**Mori-Tanaka estimate and the Hashin-Shtrikman bounds**

**Conventions**

A matrix (index 0) contains a volume fraction f of ellipsoidal inclusions (index 1), with 0 ≤ f < 1. The inclusions share one shape and one material. Both phases are linear elastic with positive definite stiffnesses C0 and C1, and they are perfectly bonded. ΔC = C1 − C0. A colon contracts two indices, I is the identity on symmetric tensors, repeated indices are summed, and ⟨ ⟩ is an average over inclusion orientations or, where stated, over directions. The effective stiffness C* links mean stress to mean strain, σ̄ = C*:ε̄.

K is the bulk modulus and G the shear modulus. For an isotropic phase define

k = 4G/3, g = 3G(K + 8G/9) / [2(K + 2G)].

**Statement**

The Mori-Tanaka premise is that each inclusion strains as it would alone in an infinite matrix whose remote strain is the mean matrix strain ε0. With the Eshelby tensor S of the inclusion shape in the matrix,

T = [I + S:C0⁻¹:ΔC]⁻¹.

(a) For aligned inclusions, C* = C0 + f ΔC:T:[(1 − f)I + fT]⁻¹. For random orientations and isotropic phases, ⟨T⟩ replaces T.

(b) To first order in f this is the dilute Eshelby result, C0 + f ΔC:T.

(c) For isotropic phases and spheres, both moduli have the form

x* = [(1 − f)/(x0 + z) + f/(x1 + z)]⁻¹ − z, (1)

with z = k0 for x = K and z = g0 for x = G. This is the Hashin-Shtrikman expression built on the matrix. It is the lower bound if K1 ≥ K0 and G1 ≥ G0, and the upper bound if both inequalities are reversed.

(d) For isotropic phases and randomly oriented platelets in the limit of zero aspect ratio, (1) holds with z = k1 and z = g1. This is the opposite bound, built on the inclusion material.

**Proof**

*Step 1. One inclusion.* Let a uniform extra stress τ act inside an ellipsoid in an infinite medium C0. Equilibrium requires div(C0:ε + τχ) = 0, where χ is 1 inside and 0 outside. For a Fourier component with wavevector k, the displacement amplitude is û = iN(k)τ̂k. Here τ̂ is the transform of τχ, and N(k) is the inverse of the matrix with elements C0_ijkl k_j k_l (free indices i and k). The strain amplitude is therefore −Γ0(k):τ̂, with

Γ0(k):τ = sym[(N(k)τk) ⊗ k].

Γ0 depends on the direction of k, not on its length. By Eshelby's theorem the strain inside the ellipsoid is uniform, so it equals its mean over the ellipsoid. By Parseval's theorem this mean is −P0:τ, where P0 is the average of Γ0(k) with weight |χ̂(k)|².

Let the ellipsoid be |A⁻¹x| < 1, with A the diagonal matrix of its semi-axes. Then χ̂ depends on |Ak| alone. Substituting q = Ak separates length from direction:

P0 = average of Γ0(A⁻¹q) over all directions of q. (2)

An eigenstrain ε* corresponds to τ = −C0:ε* and produces the strain S:ε*. Hence S = P0:C0, or P0 = S:C0⁻¹.

An inclusion of stiffness C1 has stress C1:ε1 = C0:ε1 + ΔC:ε1, so it acts as τ = ΔC:ε1. With remote strain ε0,

ε1 = ε0 − P0:ΔC:ε1, hence ε1 = T:ε0.

*Step 2. Averages.* The mean strain is ε̄ = [(1 − f)I + f⟨T⟩]:ε0. The mean stress is

σ̄ = (1 − f)C0:ε0 + f C1:⟨T⟩:ε0 = C0:ε̄ + f ΔC:⟨T⟩:ε0.

For random orientations this step uses an isotropic C1, which is the same for every orientation. Eliminating ε0 gives (a).

At f = 0 the bracket in (a) is I, so the first-order term is f ΔC:T. In the dilute problem each inclusion sees ε̄ in place of ε0, so its strain is T:ε̄ and C* = C0 + f ΔC:T. This proves (b).

*Step 3. Isotropic parts.* An isotropic tensor acting on symmetric tensors multiplies the spherical part by a number a and the deviatoric part by a number b. Averaging a tensor B over rotations preserves the contractions B_iijj and B_ijij. These equal 3a and a + 5b, so

a = B_iijj/3, b = (B_ijij − a)/5. (3)

For a stiffness, K = a/3 and G = b/2.

For an isotropic medium and unit vector n, the matrix to invert is G δ_ik + (K + G/3) n_i n_k. With M = K + 4G/3, its inverse N has the eigenvalue 1/M along n and 1/G twice across n. Hence

Γ_iijj = n·N·n = 1/M, Γ_ijij = (tr N + n·N·n)/2 = 1/G + 1/M.

For a sphere, (2) is the plain average of Γ(n) over directions. By (3) its parts are

a_P = (1/M)/3, b_P = [1/G + (2/3)/M]/5.

Since M = K + k, these become

3a_P = 1/(K + k),
2b_P = 2(K + 2G)/[5G(K + k)] = 1/(G + g). (4)

*Step 4. Spheres.* By (4), the bulk part of T is t = 1/[1 + (K1 − K0)/(K0 + k0)] = (K0 + k0)/(K1 + k0). The shear part is (G0 + g0)/(G1 + g0) in the same way. Both have the form

t = (x0 + z)/(x1 + z). (5)

The corresponding part of (a) is

x* = x0 + f(x1 − x0)t/(1 − f + ft) = [(1 − f)x0 + f x1 t]/(1 − f + ft).

Add z and use t(x1 + z) = x0 + z:

x* + z = (x0 + z)/(1 − f + ft) = [(1 − f)/(x0 + z) + f/(x1 + z)]⁻¹.

This is (1). The Hashin-Shtrikman theorem applies to statistically isotropic, perfectly bonded mixtures of two isotropic phases. If K1 ≥ K0 and G1 ≥ G0, it gives (1) with k0, g0 as lower bounds and with k1, g1 as upper bounds. Exchanging the phase that is softer in both moduli exchanges the bounds. This proves (c).

*Step 5. Thin platelets.* As the semi-axis along n tends to zero, A⁻¹q turns towards ±n for every q not perpendicular to n. Thus (2) gives P0 → Γ0(n), and an inclusion strain e′ = T:e satisfies

e′ − e = −Γ0(n):ΔC:e′.

The right side has the form sym(a ⊗ n), and by the definition of Γ0 the traction of C0:(e′ − e) + ΔC:e′ on the plane normal to n vanishes. This sum is C1:e′ − C0:e, which also equals C1:(e′ − e) + ΔC:e. Solving the same traction condition with C1 as the medium gives

e′ − e = −Γ1(n):ΔC:e, hence T = I − Γ1(n):ΔC. (6)

Averaging (6) over n replaces Γ1(n) by the sphere tensor of material 1. By (4) the bulk part of ⟨T⟩ is 1 − (K1 − K0)/(K1 + k1) = (K0 + k1)/(K1 + k1), and the shear part is (G0 + g1)/(G1 + g1). These are (5) with z = k1 and z = g1, so the algebra of Step 4 gives (d). ∎

**Illustration: TiB2 platelets in Al**

Compiled stiffnesses in GPa are:

- TiB2 (Zhong-Li Liu 2023): C11 = 660, C12 = 48, C13 = 93, C33 = 432, C44 = 260
- Al (D. N. Blaschke): C11 = 106.75, C12 = 60.41, C44 = 28.34

The model replaces each phase by an isotropic solid whose stiffness is the rotational average (3) of the crystal stiffness. The contractions are:

- TiB2: C_iijj = 2C11 + C33 + 2C12 + 4C13 and C_ijij = 3C11 − C12 + C33 + 4C44
- Al: C_iijj = 3C11 + 6C12 and C_ijij = 3C11 + 6C44

They give K1 = 247 GPa and G1 = 266 GPa for the inclusions, and K0 = 75.9 GPa and G0 = 26.3 GPa for the matrix. Thus K1 > K0 and G1 > G0.

For a volume fraction f = 0.2, thin randomly oriented platelets follow (d). Spheres of the same material follow (c). The dilute values are x0 + f(x1 − x0)t.

| Model composite | K dilute (GPa) | K* (GPa) | G dilute (GPa) | G* (GPa) |
|---|---|---|---|---|
| Spheres | 89.3 | 91.2 | 35.4 | 37.2 |
| Random thin platelets | 100 | 102 | 51.9 | 54.5 |

The sphere row gives the lower Hashin-Shtrikman bounds in its K* and G* columns, and the platelet row gives the upper bounds. Each dilute value lies below its Mori-Tanaka value because t < 1 makes the denominator 1 − f + ft smaller than 1. In this model the platelets raise the shear modulus above that of the matrix by 2.58 times the increase produced by spheres.

How does the stiffening in shear depend on inclusion shape and volume fraction, and how far does the dilute result follow it? The plot shows G* and its dilute approximation against f for the same model phases, with K0 = 75.9 GPa, G0 = 26.3 GPa, K1 = 247 GPa and G1 = 266 GPa held fixed. The platelet and sphere curves separate between the pure phases and meet at both ends, while each dilute line starts along its Mori-Tanaka curve and falls increasingly below it as f grows.

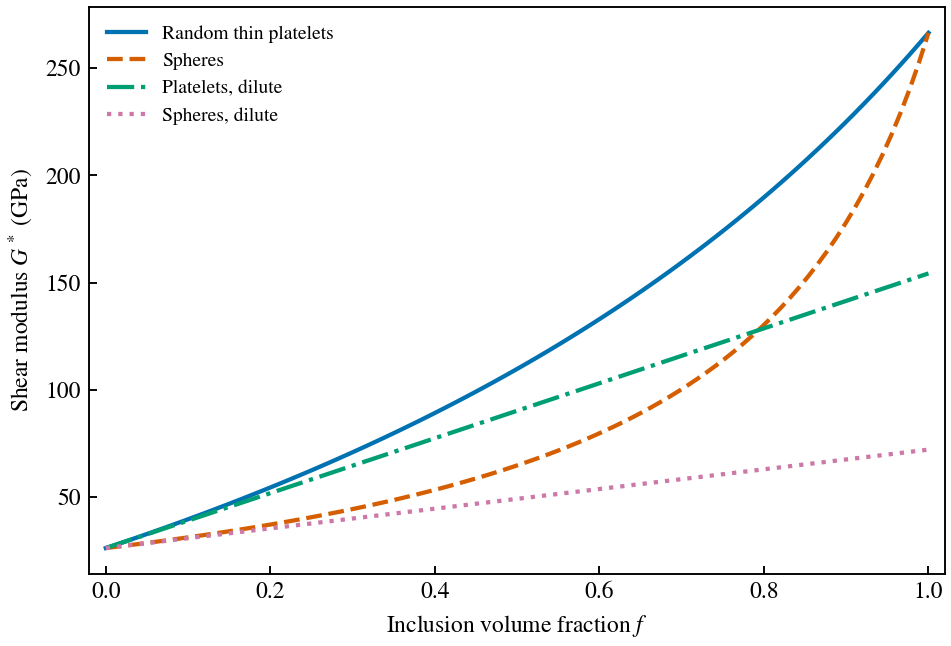

